# Kinetic-energy integrals over Cartesian Gaussians: limits and scaling

## Conventions

For exponents $a,b>0$ and integers $i,j\ge 0$, define the unnormalised functions

$$G_i^A=(x-A)^i e^{-a(x-A)^2},\qquad G_j^B=(x-B)^j e^{-b(x-B)^2}.$$

With $\hat t=-\tfrac12\,d^2/dx^2$ and integration over the whole axis,

$$S_{ij}=\int G_i^A G_j^B\,dx,\qquad T_{ij}=\int G_i^A\,\hat t\,G_j^B\,dx .$$

Thus $T_{ij}$ contains neither $\hbar$ nor a mass. Terms with a negative index are zero. Put

$$p=a+b,\quad \mu=\frac{ab}{p},\quad X=A-B,\quad P=\frac{aA+bB}{p},$$

so that $X_{PA}=P-A=-bX/p$ and $X_{PB}=P-B=aX/p$. Completing the square gives $S_{00}=\sqrt{\pi/p}\,e^{-\mu X^2}$.

## Problem 1. Reduction to overlaps

*Express the kinetic integral through overlaps, in one dimension and for an anisotropic mass in three.*

**Solution.** Differentiation gives $(G_j^B)'=jG_{j-1}^B-2bG_{j+1}^B$. Applying this rule twice and integrating against $G_i^A$,

$$T_{ij}=-\tfrac12\left[j(j-1)S_{i,j-2}-2b(2j+1)S_{ij}+4b^2S_{i,j+2}\right].\tag{1}$$

In three dimensions, take a constant, positive mass tensor whose principal axes are the coordinate axes. Take each basis function as a product of three one-dimensional Gaussians, whose exponents may differ between axes. Each term of the kinetic operator acts on one factor, so

$$T=\hbar^2\left[\frac{T_xS_yS_z}{m_x}+\frac{S_xT_yS_z}{m_y}+\frac{S_xS_yT_z}{m_z}\right].\tag{2}$$

Here $S_x$ and $T_x$ are the one-dimensional integrals along $x$, and likewise for $y$ and $z$. For $\hbar=1$ and unit masses, $T=T_xS_yS_z+S_xT_yS_z+S_xS_yT_z$.

## Problem 2. The Obara–Saika recurrence

*Derive a recurrence for $T_{ij}$ and its starting value.*

**Solution.** The integral of the derivative of $G_i^A\,\hat t\,G_j^B$ vanishes, and $\hat t$ commutes with $d/dx$. Hence

$$iT_{i-1,j}-2aT_{i+1,j}+jT_{i,j-1}-2bT_{i,j+1}=0 .$$

Next use $G_{j+1}^B=(x-A+X)G_j^B$ and the commutator $[\hat t,x]=-d/dx$. Moving the derivative onto $G_i^A$ by parts gives

$$T_{i,j+1}=T_{i+1,j}+XT_{ij}+iS_{i-1,j}-2aS_{i+1,j}.$$

Eliminating $T_{i,j+1}$ between the two relations,

$$T_{i+1,j}=X_{PA}T_{ij}+\frac{iT_{i-1,j}+jT_{i,j-1}}{2p}+\frac bp\left[2aS_{i+1,j}-iS_{i-1,j}\right].\tag{3}$$

The same steps with the unit operator in place of $\hat t$ produce no commutator term:

$$S_{i+1,j}=X_{PA}S_{ij}+\frac{iS_{i-1,j}+jS_{i,j-1}}{2p}.\tag{4}$$

Since $\hat t$ is symmetric, exchanging $(a,A,i)$ with $(b,B,j)$ gives the recurrences that raise $j$. The same exchange in (1) gives $T_{00}=aS_{00}-2a^2S_{20}$. With $S_{20}$ from (4),

$$T_{00}=\left[a-2a^2\left(X_{PA}^2+\frac1{2p}\right)\right]S_{00}=\mu\,(1-2\mu X^2)\,S_{00}.\tag{5}$$

One step of (3) then yields $T_{10}=\mu(3-2\mu X^2)S_{10}$.

## Problem 3. Dimensional analysis

*Find the scaling law and the dimensionless parameters.*

**Solution.** Multiply $A$ and $B$ by $\lambda>0$ and divide $a$ and $b$ by $\lambda^2$. Substituting $x\to\lambda x$ in the integrals gives

$$S_{ij}\to\lambda^{i+j+1}S_{ij},\qquad T_{ij}\to\lambda^{i+j-1}T_{ij}.$$

Let $\tilde T_{ij}$ be the integral between functions normalised to one. It scales as $\lambda^{-2}$ for all $i,j$. For $X\ge0$, the ratio $\tilde T_{ij}/a$ is therefore a function of the two numbers

$$\xi=\mu X^2,\qquad \rho=b/a .$$

The normalised overlap for $i=j=0$ is $(4ab/p^2)^{1/4}e^{-\xi}$, so (5) factorises:

$$\tilde T_{00}=a\,u(\rho)f(\xi),\qquad u=\frac{\sqrt2\,\rho^{5/4}}{(1+\rho)^{3/2}},\qquad f=(1-2\xi)e^{-\xi}.\tag{6}$$

## Problem 4. Regimes of the integral

*Find the limits and crossovers in separation, exponent ratio and Cartesian power.*

**Separation.** For $\xi\ll1$, expanding the exponential gives

$$f=1-3\xi+\tfrac52\xi^2+O(\xi^3).$$

The initial relative decrease is three times that of the overlap factor $e^{-\xi}$. For $\xi\gg1$, write $f=-2\xi e^{-\xi}[1-1/(2\xi)]$: the element is negative, and its leading term has the relative correction $-1/(2\xi)$.

The crossover is the sign change at $\xi=\tfrac12$. Since $f'=(2\xi-3)e^{-\xi}$, the minimum lies at $\xi=\tfrac32$, where $f=-2e^{-3/2}=$ −0.446.

For general indices put $n=i+j$. By (4), $S_{ij}=Q(X)e^{-\mu X^2}$, where $Q$ is a polynomial of degree $n$ and parity $(-1)^n$. Because $G_j^B$ depends on $x$ through $x-B$, we have $T_{ij}=-\tfrac12\,\partial_X^2S_{ij}$. Where $Q\ne0$,

$$\frac{T_{ij}}{S_{ij}}=\mu\left(1-2\xi+\frac{2XQ'}{Q}\right)-\frac{Q''}{2Q}.$$

At fixed exponents and large $\xi$, $XQ'/Q=n+O(1/\xi)$, and so

$$\frac{T_{ij}}{S_{ij}}=\mu\left[-2\xi+2n+1+O(1/\xi)\right].$$

The leading term and its correction balance at $\xi=n+\tfrac12$. For $n=0$ and $n=1$ this reproduces the sign changes of $T_{00}$ and $T_{10}$.

**Exponent ratio.** Hold $a$ and $\xi$ fixed. The binomial series applied to (6) gives

$$u=\sqrt2\,\rho^{5/4}\left[1-\tfrac32\rho+O(\rho^2)\right]\quad(\rho\ll1),$$

$$u=\sqrt2\,\rho^{-1/4}\left[1-\frac{3}{2\rho}+O(\rho^{-2})\right]\quad(\rho\gg1).$$

The coupling vanishes both for a very diffuse and for a very tight partner. The two leading power laws cross at $\rho=1$. The maximum satisfies $5/(4\rho)=3/[2(1+\rho)]$, so it lies at $\rho=5$, where $u=$ 0.719.

**Cartesian power.** For $a=b$ and $X=0$, the Gaussian moments give $S_{i,i+2}=(2i+1)S_{ii}/(4a)$ and, for $i\ge2$, $S_{i,i-2}=4aS_{ii}/(2i-1)$. Inserting these in (1),

$$\tilde T_{ii}=a\left[1+\frac1{4i-2}\right].\tag{7}$$

This equals $a/2$ at $i=0$ and peaks at $3a/2$ for $i=1$. For large $i$ it saturates as $a[1+1/(4i)+O(i^{-2})]$.

## Problem 5. A donor with an anisotropic mass

*Scale the donor Hamiltonian and optimise a single Gaussian.*

**Solution.** The model is one electron in a single conduction valley with mass tensor $\mathrm{diag}(m_t,m_t,m_l)$. It is bound to a point charge $+e$ in a medium of dielectric constant $\varepsilon$. Choose the units

$$\ell=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m_te^2},\qquad E^*=\frac{\hbar^2}{m_t\ell^2}.$$

The Hamiltonian becomes

$$H=-\tfrac12\left(\partial_x^2+\partial_y^2+\gamma\,\partial_z^2\right)-\frac1r,\qquad \gamma=\frac{m_t}{m_l}.$$

One parameter remains. At fixed $\gamma$, energies scale as $m_t/\varepsilon^2$ and lengths as $\varepsilon/m_t$; these pure power laws have no crossover.

Take the trial function $\exp[-a(x^2+y^2)-cz^2]$. Let $\eta=\sqrt{a/c}$ be its ratio of longitudinal to transverse width. By (2) and (7), the kinetic energy is

$$a+\tfrac12\gamma c=ak,\qquad k=1+\frac{\gamma}{2\eta^2}.$$

For the potential, use $1/r=(2/\sqrt\pi)\int_0^\infty e^{-s^2r^2}ds$. The average of the integrand factorises into three overlaps. With $s=\sqrt{2a}\,v$,

$$\left\langle\frac1r\right\rangle=2\sqrt{\frac{2a}{\pi}}\;g,\qquad g=\int_0^\infty\frac{dv}{(1+v^2)\sqrt{1+\eta^2v^2}}.$$

The substitution $v=\tan\varphi$ gives $g=\theta/\sin\theta$ for $\eta=\cos\theta<1$, and $g=w/\sinh w$ for $\eta=\cosh w>1$. The two cases are related by $\theta^2\to-w^2$.

The energy $ak-2g\sqrt{2a/\pi}$ is quadratic in $\sqrt a$. Its minimum is $-W$, with

$$a=\frac{2g^2}{\pi k^2},\qquad W=\frac{2g^2}{\pi k}.\tag{8}$$

The kinetic energy $ak$ then equals $W$. By the Rayleigh–Ritz principle, $W$ is a lower bound on the model's ground-state binding energy.

Written as an integral over $\ln v$, $g$ has an integrand that is jointly log-concave in $\ln v$ and $\ln\eta$. By Prékopa's theorem $\ln g$ is concave in $\ln\eta$, and $-\ln k$ is strictly concave in $\ln\eta$. As $W$ vanishes for $\eta\to0$ and $\eta\to\infty$, it has a single stationary point, its maximum.

For $0<\theta<\pi/2$, the condition $2g'/g=k'/k$ reads

$$2\left(\frac1\theta-\cot\theta\right)=\frac{\gamma\tan\theta}{\cos^2\theta+\gamma/2}.$$

Solving for $\gamma$, and continuing to $\eta>1$, gives

$$\gamma=\frac{2\cos^3\theta\,(\sin\theta-\theta\cos\theta)}{\theta-\sin\theta\cos\theta},\qquad \gamma=\frac{2\cosh^3w\,(w\cosh w-\sinh w)}{\sinh w\cosh w-w},\tag{9}$$

for $\gamma<1$ and $\gamma>1$ respectively.

## Problem 6. Regimes of the mass ratio

*Expand the optimised $W$ near $\gamma=1$ and for small and large $\gamma$.*

**Nearly isotropic mass.** Put $\delta=1-\gamma$. Through second order in $\delta$ and $\theta^2$, (8) gives

$$\ln\frac{3\pi W}{4}=\frac\delta3+\frac{\delta^2}{18}+\frac29\,\delta\theta^2-\frac7{45}\,\theta^4 .$$

The maximum lies at $\theta^2=5\delta/7$ to leading order. Substituting and exponentiating,

$$W=\frac4{3\pi}\left[1+\frac\delta3+\frac4{21}\delta^2+O(\delta^3)\right].\tag{10}$$

A spherical Gaussian, $\eta=1$, gives $W_{\rm sph}=4/[3\pi(1-\delta/3)]$. The relative gain from adjusting the shape therefore starts at second order, as $5\delta^2/63$.

**Heavy longitudinal mass, $\gamma\ll1$.** Here $\theta\to\pi/2$, and (9) becomes $\gamma=(4/\pi)\eta^3[1+O(\eta)]$. Thus $\eta=\eta_0[1+O(\eta_0)]$ with $\eta_0=(\pi\gamma/4)^{1/3}$. Using $\theta=\pi/2-\eta+O(\eta^3)$ in (8),

$$\ln\frac{2W}{\pi}=-\frac2\pi\left(2\eta+\frac{\eta_0^3}{\eta^2}\right)+\left(1-\frac4{\pi^2}\right)\eta^2+\frac{2\eta_0^6}{\pi^2\eta^4}+O(\eta_0^3).$$

The first bracket is stationary at $\eta=\eta_0$, so the shift of $\eta$ enters at third order. Hence

$$W=\frac\pi2\left[1-\frac6\pi\eta_0+\left(1+\frac{16}{\pi^2}\right)\eta_0^2+O(\eta_0^3)\right].\tag{11}$$

The Gaussian flattens into a disc. Because $c$ grows as $\gamma^{-2/3}$, the longitudinal kinetic energy $\gamma c/2$ falls as $\gamma^{1/3}$. Define the lower crossover by equality of the first correction in (11) and the leading term. Then $\eta_0=\pi/6$ and $\gamma_-=\pi^2/54=$ 0.183.

**Light longitudinal mass, $\gamma\gg1$.** Dropping relative terms of order $we^{-2w}$ in (8) and (9),

$$\gamma\simeq\tfrac12(w-1)e^{2w},\qquad k\simeq w,\qquad W\simeq\frac{4w(w-1)}{\pi\gamma}.$$

The first relation gives $2w=\ln\gamma-\ln\ln\gamma+O(1)$, so

$$W=\frac{(\ln\gamma)^2}{\pi\gamma}\left[1-\frac{2\ln\ln\gamma}{\ln\gamma}+O\!\left(\frac1{\ln\gamma}\right)\right].$$

The Gaussian stretches into a needle. Define the upper crossover by equality of the longitudinal and transverse kinetic energies, $\gamma=2\eta^2$. By (9) this requires $w(1+\cosh^2w)=\sinh2w$, whose positive root $w=$ 1.61 gives $\gamma_+=$ 13.4.

## Problem 7. Numbers for a model donor in silicon

*Use the compiled static dielectric constant of silicon, $\varepsilon=$ 11.7 (Ioffe Institute), and the assumed masses $m_t=$ 0.2 $m_e$ and $m_l=$ 0.9 $m_e$, where $m_e$ is the electron mass. Locate the regime, and find where the kinetic coupling of two displaced copies of the optimised Gaussian changes sign.*

**Solution.** The results rest on the assumed masses and belong to the model. With $\gamma=$ 0.222, equation (9) gives $\theta=$ 0.942 rad, and (8) gives the remaining entries.

| Quantity | Value |
|---|---|
| Length unit $\ell$ | 3.10 nm |
| Energy unit $E^*$ | 39.8 meV |
| Width ratio $\eta$ | 0.588 |
| Transverse width $\ell/\sqrt a$ | 4.40 nm |
| Longitudinal width $\ell/\sqrt c$ | 2.59 nm |
| Transverse kinetic energy $aE^*$ | 19.7 meV |
| Longitudinal kinetic energy $\gamma cE^*/2$ | 6.3 meV |
| Binding energy $WE^*$ | 26.0 meV |
| Spherical trial function, $W_{\rm sph}E^*$ | 22.8 meV |

The mass ratio lies between $\gamma_-$ and $1$. The first correction in (11) has magnitude $6\eta_0/\pi=$ 1.07 and exceeds the leading term, so the model is outside the disc regime. The expansion (10), at $\delta=$ 0.778, gives 23.2 meV, which is 11 % below the optimised value.

The comparison with the two expansions extends to all $\gamma\le1$ in the figure, which shows the optimised $W$ from (8) and (9) together with (10) and (11). The disc expansion follows the full result at small $\gamma$, where $W$ approaches $\pi/2$, but lies well above it already at $\gamma_-$; the nearly isotropic expansion holds near $\gamma=1$ and falls below it as $\gamma$ decreases. The model donor, at $\gamma=$ 0.222, lies between the two regimes, where (10) is the closer approximation.

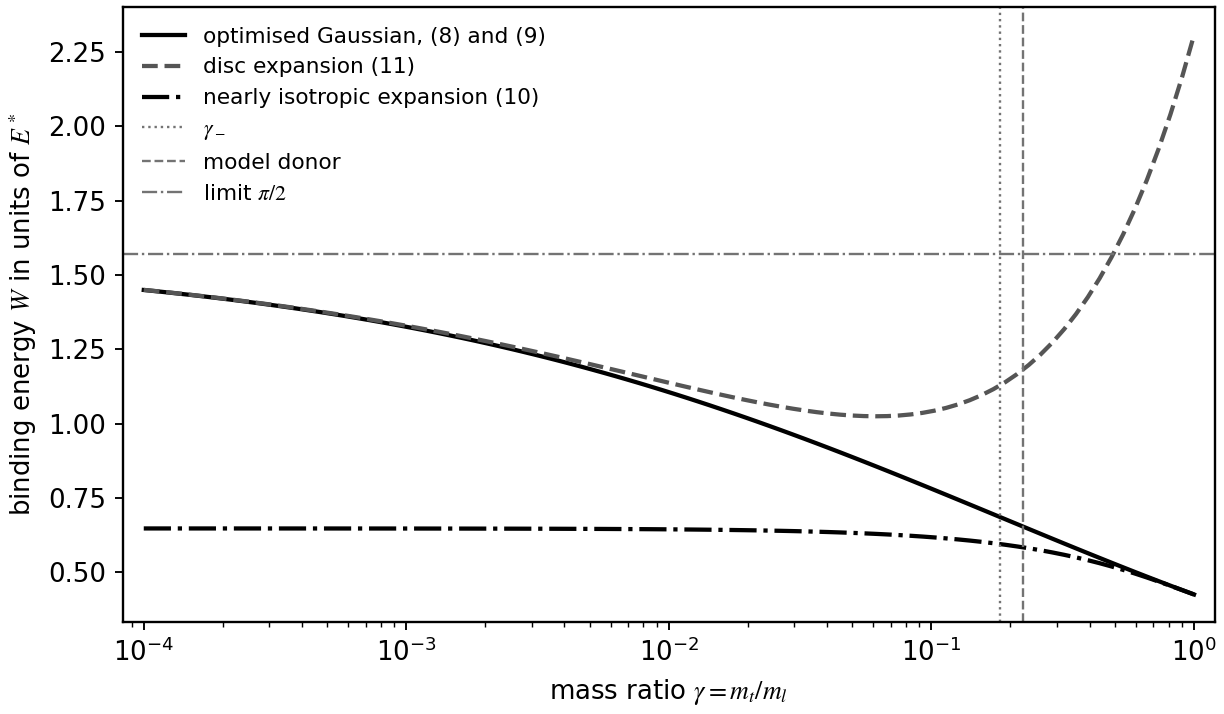

For two copies displaced by $(X,Y,Z)$, in units of $\ell$, the reduced exponents are $a/2$, $a/2$ and $c/2$. Equations (2) and (5) give, in units of $E^*$,

$$\tilde T=\left[ak-\tfrac12a^2(X^2+Y^2)-\tfrac12\gamma c^2Z^2\right]e^{-a(X^2+Y^2)/2-cZ^2/2}.$$

The element is positive inside a spheroid and negative outside it. The semi-axes are

$$R_t=\ell\sqrt{\frac{2k}{a}},\qquad R_l=\frac{\eta^2}{\sqrt\gamma}\,R_t .$$

The radius $R_t$ exceeds the one-dimensional crossover distance $\ell/\sqrt a$ by the factor $\sqrt{2k}$, because the two undisplaced directions add positive terms to (2). In the model the sign changes at $R_t=$ 7.15 nm across the valley axis and at $R_l=$ 5.25 nm along it.